# What path does a metal catalyst follow when one of its edges etches more slowly?

## Question

A long platinum strip lies flat on silicon and sinks into it by metal-assisted etching. One edge of the strip is thicker and advances more slowly than the other. I treat the strip as rigid, with width $b$, and I take the speeds $v_1$ and $v_2$ of its two edges as steady.

If I let both edges move straight down, the midpoint moves straight down as well. The strip then tilts, and the distance between its edges grows, which contradicts the rigidity. How must the edge velocities be directed, what path does the midpoint follow, and how does the curvature of that path depend on $b$, $v_1$ and $v_2$?

## Answer

Let each edge advance along the normal of the strip *as it is oriented at that moment*. The normal then turns with the strip. For $v_1\neq v_2$ the midpoint moves on a circle of radius

$$
R_c=\frac{b\,(v_1+v_2)}{2\,|v_1-v_2|},
$$

and the path bends towards the slower edge. The derivation follows from the premises below.

### Premises and coordinates

1. The strip is long and all its cross-sections move alike, so the motion is described in one plane perpendicular to its length.
2. In this plane the lower face of the strip, where etching takes place, is a straight segment of constant length $b$.
3. Each edge of this segment moves along the normal of the segment, into the silicon. There is no slip along the segment.
4. The edge speeds $v_1\ge 0$ and $v_2\ge 0$ are constant in time and differ from each other. The uneven thickness of the metal enters through these two speeds.

Let $x$ run sideways along the original silicon surface and let $y$ be the depth, counted positive into the silicon. At time $t=0$ the strip is parallel to the surface and its midpoint is at the origin.

Let $\theta(t)$ be the tilt of the strip, with $\theta(0)=0$. The unit vector along the strip, pointing from edge 2 to edge 1, and the unit normal pointing in the direction of advance are

$$
\mathbf e=(\cos\theta,\ \sin\theta),\qquad
\mathbf n=(-\sin\theta,\ \cos\theta).
$$

At $\theta=0$ the normal is $(0,1)$, which points into the silicon. A positive $\theta$ means that edge 1 lies deeper than edge 2. Differentiating the components of $\mathbf e$ gives

$$
\frac{d\mathbf e}{dt}=\dot\theta\,(-\sin\theta,\ \cos\theta)=\dot\theta\,\mathbf n .
$$

With $\mathbf r$ as the position of the midpoint, the two edges are at

$$
\mathbf r_1=\mathbf r+\frac b2\,\mathbf e,\qquad
\mathbf r_2=\mathbf r-\frac b2\,\mathbf e .
$$

### Why the velocities cannot stay vertical

Suppose that both edges moved along the fixed $y$ direction. They would be at $(b/2,\ v_1t)$ and $(-b/2,\ v_2t)$, and their distance would be

$$
|\mathbf r_1-\mathbf r_2|=\sqrt{b^2+(v_1-v_2)^2t^2}.
$$

For $v_1\ne v_2$ and $t>0$ this is larger than $b$. Fixed vertical velocities therefore contradict premise 2.

Velocities along the moving normal agree with it. The rate of change of the squared distance between the edges is

$$
\frac{d}{dt}|\mathbf r_1-\mathbf r_2|^2
=2\,(\mathbf r_1-\mathbf r_2)\cdot(\dot{\mathbf r}_1-\dot{\mathbf r}_2)
=2b\,\mathbf e\cdot(v_1-v_2)\,\mathbf n=0,
$$

because $\mathbf e\cdot\mathbf n=0$. The width stays equal to $b$, so premises 2 and 3 can hold together.

### Step 1: the rotation of the strip

Premise 3 states that

$$
\dot{\mathbf r}_1=v_1\mathbf n,\qquad \dot{\mathbf r}_2=v_2\mathbf n .
$$

Subtract the second equation from the first. On the left, $\mathbf r_1-\mathbf r_2=b\,\mathbf e$ has the derivative $b\,\dot\theta\,\mathbf n$. Hence

$$
b\,\dot\theta\,\mathbf n=(v_1-v_2)\,\mathbf n .
$$

Taking the scalar product with $\mathbf n$ gives the angular velocity

$$
\omega\equiv\dot\theta=\frac{v_1-v_2}{b}.
$$

Its right-hand side is constant by premises 2 and 4. With $\theta(0)=0$ the tilt is $\theta=\omega t$. If edge 1 is the faster one, $\omega$ is positive and edge 1 goes deeper, as it should.

### Step 2: the velocity of the midpoint

The midpoint is $\mathbf r=(\mathbf r_1+\mathbf r_2)/2$. Half the sum of the edge velocities is therefore its velocity:

$$
\dot{\mathbf r}=v_c\,\mathbf n,\qquad v_c=\frac{v_1+v_2}{2}.
$$

The speeds are non-negative and differ, so at least one of them is positive and $v_c>0$. The midpoint moves at constant speed in a direction that turns at the constant rate $\omega$.

### Step 3: the path

Insert $\theta=\omega t$ into $\mathbf n$ and integrate each component from the starting point:

$$
x(t)=-v_c\int_0^t\sin(\omega u)\,du
=-\frac{v_c}{\omega}\,\bigl(1-\cos\omega t\bigr),
$$

$$
y(t)=v_c\int_0^t\cos(\omega u)\,du
=\frac{v_c}{\omega}\,\sin\omega t .
$$

Move the first term of $x$ to the left, then square and add:

$$
\left(x+\frac{v_c}{\omega}\right)^2+y^2
=\frac{v_c^2}{\omega^2}\left(\cos^2\omega t+\sin^2\omega t\right)
=\frac{v_c^2}{\omega^2}.
$$

This is a circle with its centre at $(-v_c/\omega,\ 0)$, on the line of the original surface. Its radius is

$$
R_c=\frac{v_c}{|\omega|}
=\frac{(v_1+v_2)/2}{|v_1-v_2|/b}
=\frac{b\,(v_1+v_2)}{2\,|v_1-v_2|}.
$$

The curvature is the reciprocal,

$$
\kappa=\frac1{R_c}=\frac{2\,|v_1-v_2|}{b\,(v_1+v_2)}.
$$

The absolute value makes both expressions independent of which edge is called 1. The sign of $\omega$ carries the sense of the turn.

### Where the centre lies, and the radii of the edges

From here on, call the faster edge 1, so that $v_1>v_2\ge0$ and $\omega>0$. The centre of the circle is then at negative $x$. At the start edge 2 is also on the negative side of the midpoint, so the path bends towards the slower edge.

A point of the strip at distance $s$ from the midpoint, counted towards edge 1, is at $\mathbf r+s\,\mathbf e$. Its velocity is

$$
\frac{d}{dt}(\mathbf r+s\,\mathbf e)=(v_c+\omega s)\,\mathbf n .
$$

This velocity would vanish at $s=-v_c/\omega=-R_c$. The centre of the circle is thus the point on the line of the strip about which the whole strip turns. A point at $s$ is at distance $R_c+s$ from it, and the edges have the radii

$$
R_1=R_c+\frac b2=\frac{b\,v_1}{v_1-v_2},\qquad
R_2=R_c-\frac b2=\frac{b\,v_2}{v_1-v_2}.
$$

For the first of these, the sum over the common denominator is $b\,[(v_1+v_2)+(v_1-v_2)]/[2(v_1-v_2)]$. For the second, the bracket is $(v_1+v_2)-(v_1-v_2)=2v_2$.

The two radii are in the ratio of the speeds, $R_1/R_2=v_1/v_2$ for $v_2>0$, because both edges turn through the same angle in the same time. If the slow edge stands still, $v_2=0$, then $R_2=0$ and $R_c=b/2$: the strip pivots about that edge.

### The limit of equal speeds

Let $v_1$ approach $v_2$ with $v_2>0$, at a fixed time $t>0$. Then $\omega\to0$. The inequality $1-\cos\phi\le\phi^2/2$ bounds the sideways shift:

$$
|x(t)|\le\frac{v_c}{|\omega|}\,\frac{\omega^2t^2}{2}
=\frac{v_c|\omega|t^2}{2}\ \longrightarrow\ 0 .
$$

The depth becomes

$$
y(t)=v_ct\,\frac{\sin\omega t}{\omega t}\ \longrightarrow\ v_2t .
$$

The arc goes over into a straight vertical path, in agreement with $\kappa\to0$.

### What if the etch rate drifts?

The circular shape survives a weaker form of premise 4. Let both speeds share a positive, continuous factor $f(t)$, so that $v_i(t)=f(t)\,V_i$ with constant $V_1$ and $V_2$. Steps 1 and 2 use the speeds at one instant, so they still hold:

$$
\dot\theta=f\,\frac{V_1-V_2}{b},\qquad
\frac{d\ell}{dt}=f\,\frac{V_1+V_2}{2},
$$

where $\ell$ is the arc length travelled by the midpoint. Dividing the first by the second removes $f$:

$$
\frac{d\theta}{d\ell}=\frac{2\,(V_1-V_2)}{b\,(V_1+V_2)} .
$$

The direction of travel turns by the same angle per unit length everywhere on the path. A plane curve with constant non-zero curvature is a circular arc, and its radius is the $R_c$ found above. A common drift of the speeds changes how fast the arc is traversed and leaves its radius unchanged.

### A check through the etched area

The area swept by the lower face gives a second route to the radius. Each element $ds$ of the segment advances along the normal at speed $v_c+\omega s\ge0$, so the area swept per unit time is

$$
\frac{dA}{dt}=\int_{-b/2}^{b/2}(v_c+\omega s)\,ds=b\,v_c .
$$

The term in $\omega s$ drops out because it is odd in $s$.

Now take the geometry. After a turn by $\theta\le\pi/2$ the segment has covered a sector of a ring between the radii $R_2$ and $R_1$, and it has passed each interior point once. The area of the sector is

$$
A=\frac{\theta}{2}\left(R_1^2-R_2^2\right)
=\frac{\theta}{2}\,(R_1-R_2)(R_1+R_2)=\theta\,b\,R_c .
$$

Equating this to $b\,v_c\,t$ with $\theta=\omega t$ gives $R_c=v_c/\omega$ again.

### Reading the speed ratio from a cross-section

Let $\delta=|x|$ be the sideways shift of the midpoint and $y$ its depth, both after a turn $0<\theta\le\pi/2$. From step 3, $\delta=R_c(1-\cos\theta)$ and $y=R_c\sin\theta$. Therefore

$$
\delta^2+y^2=R_c^2\left(2-2\cos\theta\right)=2R_c\,\delta,
\qquad
R_c=\frac{\delta^2+y^2}{2\delta}.
$$

With the speed ratio $\rho=v_2/v_1$, where $0\le\rho<1$, the radius is

$$
R_c=\frac b2\,\frac{1+\rho}{1-\rho}.
$$

Multiplying out gives $2R_c(1-\rho)=b(1+\rho)$. Collecting the terms in $\rho$ then yields

$$
\rho=\frac{2R_c-b}{2R_c+b}.
$$

The final position and the width thus determine the ratio of the speeds without a measurement of time.

The logarithmic derivative shows how strongly the radius responds to this ratio:

$$
S=\frac{\rho}{R_c}\frac{dR_c}{d\rho}
=\frac{\rho}{1+\rho}+\frac{\rho}{1-\rho}
=\frac{2\rho}{1-\rho^2}.
$$

To first order, a small relative change of $\rho$ produces a relative change of $R_c$ that is $S$ times as large. As $\rho\to1$ the factor $S$ grows without bound.

### Numerical illustration: a platinum strip with a thicker edge

Take a platinum strip of width $b=$ 2 µm that etches for 1200 s. The assumed speeds are $v_1=$ 5 nm/s at the thin edge and $v_2=$ 4.5 nm/s at the thicker edge. The results below belong to this model strip, since they rest on the assumed speeds.

**Motion.** The midpoint advances at $v_c=$ 4.75 nm/s, and the strip turns at $\omega=$ 2.50 × 10⁻⁴ rad/s.

**Radius.** The formula gives

$$
R_c=\frac{b\,(v_1+v_2)}{2\,(v_1-v_2)},
$$

which is 19 µm. The thin edge runs on a radius of 20 µm and the thicker edge on a radius of 18 µm. Their difference is the width of the strip.

**Final position.** The tilt reaches $\theta=\omega t=$ 0.300 rad, or 17.2 degrees, which is less than a quarter turn. The midpoint is then at a depth $R_c\sin\theta$ of 5.61 µm. It has shifted by $R_c(1-\cos\theta)$, which is 0.849 µm, towards the side of the thicker edge.

Step 3 gives the circular path of the midpoint, plotted here as sideways shift against depth for several speeds $v_2$ of the thicker edge, with $b=$ 2 µm and $v_1=$ 5 nm/s held fixed. At the same depth, the shift is larger when the thicker edge is slower.

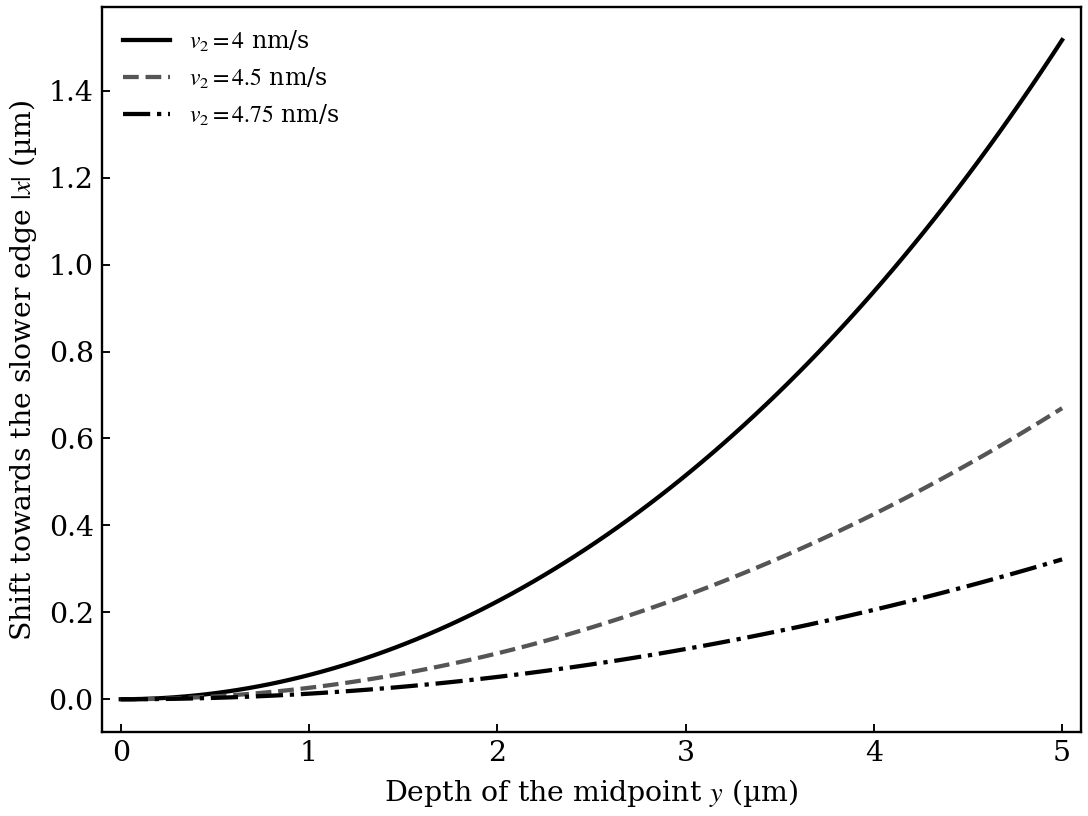

**Sensitivity.** The speed ratio is $\rho=$ 0.900, and the factor $S$ is 9.47. In this model a small relative change of the speed ratio therefore appears in the radius of the path multiplied by 9.47.